\section*{Appendix: Response of direct tunnelling to changes in the oxide barrier}

\subsection*{Model and question}

A planar oxide of thickness $d$ between identical metal electrodes serves as a model of an Al/Al$_2$O$_3$/Al stack. The oxide holds no charge and the image potential is omitted, so the field $F=V/d$ is uniform. Here $V>0$ is the oxide drop, with the collector positive, and $q>0$ is the elementary charge. At the emitter interface, $x=0$, the oxide conduction-band edge lies an energy $\phi$ above the emitter Fermi level. The electron tunnels elastically at that level, with zero transverse momentum, and the oxide band is parabolic with mass $m$.

The reference state has $d=2$~nm and $V=1.5$~V, with an assumed barrier $\phi=3$~eV and an assumed mass $m=0.4\,m_e$, where $m_e$ is the free-electron mass. All numbers below belong to this model.

\emph{Question.} One quantity at a time is raised by the fraction $\epsilon=0.1$: (a) the thickness at fixed voltage, (b) the thickness at fixed field, (c) the voltage, (d) the barrier height, (e) the mass. Does the transmission rise or fall, by what factor, and which change matters most?

\subsection*{The exponent}

For $qV<\phi$ the barrier $U(x)=\phi-qFx$ is positive throughout the oxide and forms a trapezoid. We take the WKB transmission with unit prefactor,
\begin{equation}
T=e^{-S},\qquad S=2\int_0^d\kappa(x)\,dx,\qquad \kappa(x)=\frac{\sqrt{2mU(x)}}{\hbar}.
\label{eq:wkb}
\end{equation}
Substituting $dx=-dU/(qF)$ and integrating $U^{1/2}$ between $\phi-qV$ and $\phi$ gives
\begin{equation}
S=\frac{B}{F}\left[1-\left(1-\frac{qV}{\phi}\right)^{3/2}\right],\qquad
B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar}.
\label{eq:S}
\end{equation}
With $u=qV/\phi$ this separates into a rectangular-barrier exponent and a shape factor:
\begin{equation}
S=S_0\,g(u),\qquad S_0=\frac{2d\sqrt{2m\phi}}{\hbar},\qquad
g(u)=\int_0^1\sqrt{1-ut}\,dt=\frac{2\left[1-(1-u)^{3/2}\right]}{3u}.
\label{eq:g}
\end{equation}
Since $g(0)=1$, the transmission tends to $\exp(-2d\sqrt{2m\phi}/\hbar)$ as $V\to0$.

The sensitivity to the tilt of the barrier is $\eta=-d\ln g/d\ln u$. Put $s=\sqrt{1-u}$. Then $d(ug)/du=s$, and therefore
\begin{equation}
\eta=1-\frac{s}{g}=\frac{2-s-s^2}{2(1+s+s^2)}.
\label{eq:eta}
\end{equation}
As $u$ goes from 0 to 1, $s+s^2$ falls from 2 to 0, so $\eta$ rises monotonically from 0 to 1. The reference state has $u=0.500$, $S_0=22.4$, $S=19.3$, $\log_{10}T=-8.40$ and $\eta=0.180$.

\subsection*{Prediction by reasoning}

For a parameter $p$, define $a=\partial\ln S/\partial\ln p$. To first order in $\epsilon$,
\begin{equation}
\Delta\ln T\simeq-a\,\epsilon\,S.
\label{eq:lin}
\end{equation}
Each $a$ follows from Eq.~\eqref{eq:g}.

(a) At fixed voltage the barrier is stretched while its end heights stay the same. Thus $S\propto d$, $a=1$, and $T$ falls.

(b) At fixed field a slice is added at the collector end, where the barrier is lowest. Now $\partial S/\partial d=2\kappa(d)$, so $a=s/g=1-\eta$. The transmission falls, but less than in (a).

(c) A higher voltage lowers the barrier at every $x>0$ and leaves $S_0$ unchanged. Hence $a=-\eta$, and $T$ rises.

(d) A higher barrier increases $S_0$ as $\sqrt{\phi}$ and also reduces the relative tilt $u$. Both effects lower $T$, and $a=\tfrac12+\eta$.

(e) A larger mass scales $\kappa$ by the same factor at every point. Thus $a=\tfrac12$, and $T$ falls.

The reference state has $\eta<\tfrac14$, so $1>1-\eta>\tfrac12+\eta>\tfrac12>\eta$. The predicted order of decreasing $|\Delta\ln T|$ is (a), (b), (d), (e), (c).

The sign of the error in Eq.~\eqref{eq:lin} can also be predicted. In (a), $S$ is linear in $d$ and there is no error. In (b), the slope $2\kappa(d)$ decreases with $d$. In (c), (d) and (e), the integrand of Eq.~\eqref{eq:wkb} is the square root of a linear function of the changed parameter. In these four cases $S$ is concave and lies below its tangent, so the first-order estimate of the new transmission $T'$ is too low.

\subsection*{Calculation}

All five changed states satisfy $qV<\phi$, so Eq.~\eqref{eq:S} applies to each and gives the last two columns.

\begin{center}
\begin{tabular}{lcccc}
\hline
Quantity raised & $a$ & $\Delta\ln T$, predicted & $\Delta\ln T$, calculated & $T'/T$ \\
\hline
(a) $d$ at fixed $V$ & $1$ & $-1.935$ & $-1.935$ & $0.144$ \\
(b) $d$ at fixed $F$ & $0.820$ & $-1.587$ & $-1.547$ & $0.213$ \\
(c) $V$ & $-0.180$ & $0.348$ & $0.353$ & $1.42$ \\
(d) $\phi$ & $0.680$ & $-1.315$ & $-1.272$ & $0.280$ \\
(e) $m$ & $1/2$ & $-0.967$ & $-0.944$ & $0.389$ \\
\hline
\end{tabular}
\end{center}

The signs, the order and the direction of the errors are as predicted, and the estimates of $\Delta\ln T$ differ from the calculated values by at most 3.4\%. Thickness at fixed voltage matters most: it divides the transmission by 6.92, whereas the same fractional rise in voltage multiplies it by 1.42.

The first-order ranking depends on the bias. By Eq.~\eqref{eq:eta}, $\eta=\tfrac14$ requires $s^2+s=1$, or $u=(\sqrt5-1)/2$; above the corresponding drop of 1.85~V, the barrier height outweighs the thickness at fixed field. Likewise $\eta=\tfrac12$ requires $s^2+s=\tfrac12$, or $u=\sqrt3/2$. Between that drop, 2.60~V, and $\phi/q$, the barrier height has the largest sensitivity of the five.

The figure compares the sensitivity to the barrier height, $\tfrac12+\eta$, with those to the thickness at fixed voltage, $1$, and at fixed field, $1-\eta$, as functions of the oxide drop for $\phi=3$~eV; none of the three depends on $d$ or $m$. The barrier height starts as the weakest of the three but gains as the barrier tilts, overtaking (b) at 1.85~V and (a) at 2.60~V.

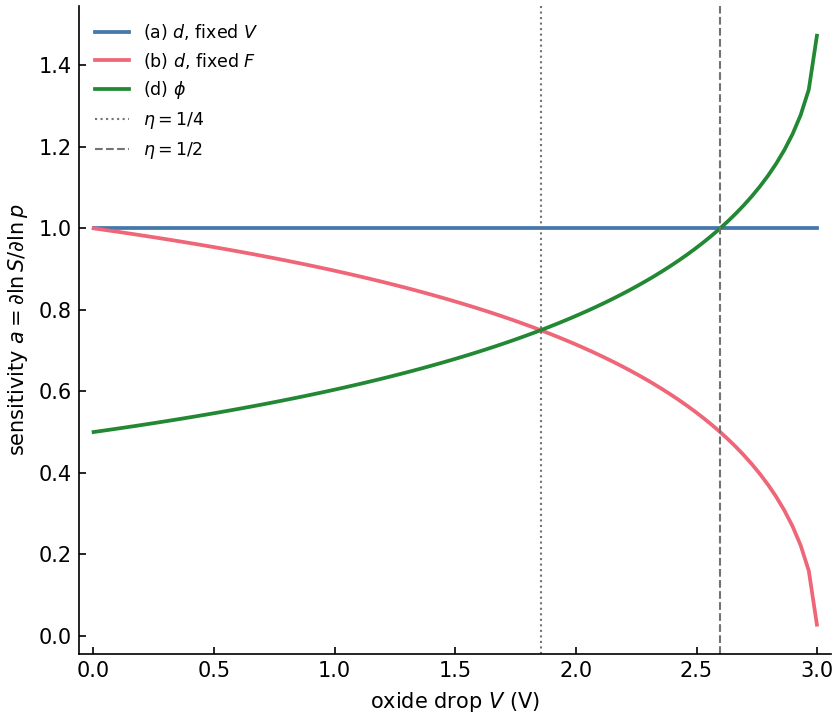

